## Range of validity of Zener's formula for thermoelastic damping

Bending warms the compressed side of a beam and cools the stretched side. The heat that flows between them dissipates energy. Zener's formula describes this flow by one decay time,

$$\frac1Q=\Delta\,\frac{\omega\tau}{1+\omega^2\tau^2},\qquad \tau=\frac{b^2}{\pi^2\chi},$$

where $Q$ is the quality factor, $\Delta$ the relaxation strength, $\omega$ the angular frequency, $b$ the thickness and $\chi$ the heat diffusivity. For thin beams there is a still simpler law, $1/Q\approx\Delta\,\omega b^2/(10\chi)$. The example compares both with the full solution for heat flow across a slender silicon cantilever, whose length is readjusted to keep the frequency fixed.

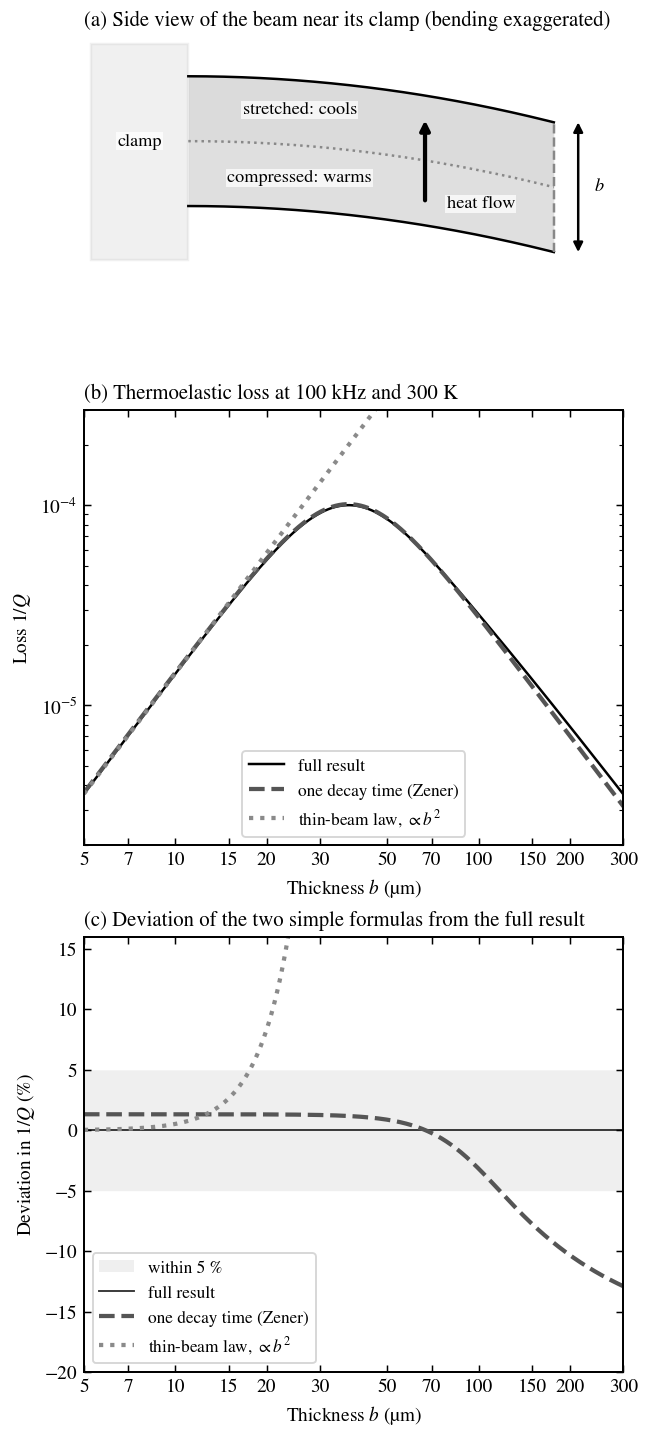

The shaded band in panel (c) sets a tolerance of 5 %. The thin-beam law leaves it at about 18 µm, Zener's formula just before 120 µm. Divided by the thickness under the maximum in panel (b), these limits become roughly one half and three. In this form they carry over to other frequencies and materials within the same model. Apart from the common factor $\Delta$, all three losses depend only on $\omega b^2/\chi$, so the limits and the peak all shift in proportion to $\sqrt{\chi/\omega}$. At 400 kHz, for instance, both limiting thicknesses are halved.

Inside the band, the better choice depends on thickness. To the left of the point where the dotted and dashed curves cross in panel (c), the $b^2$ law is the more accurate of the two. Zener's formula keeps a small constant excess there, however thin the beam.

The excess and the later fall of the dashed curve have separate origins. The temperature profile is a sum of patterns $\sin(n\pi z/b)$ with odd $n$, where $z$ is measured from the middle plane. Their weights in the loss vary as $1/n^4$ and their decay times as $1/n^2$. Zener's formula gives the first pattern the whole weight instead of 98.6 %, and omits the others.

- **Thin beams:** the loss of each pattern is proportional to weight times decay time. The $n=3$ pattern contributes only $1/729$ as much as the first, so the excess weight dominates the error.
- **Thick beams:** the loss is proportional to weight divided by decay time. The same pattern now contributes $1/9$ as much as the first, and the omission dominates. The deviation tends to −18 %, a limit not yet reached at the right edge of panel (c).

Where the dashed curve passes through zero, the two errors cancel; the profile there still contains more than one pattern.

The 5 % refers to the solution of this model, in which no heat passes through the clamp. A clamp held at constant temperature would raise the loss by about 9 % at 80 µm, more than the error of Zener's formula at that thickness.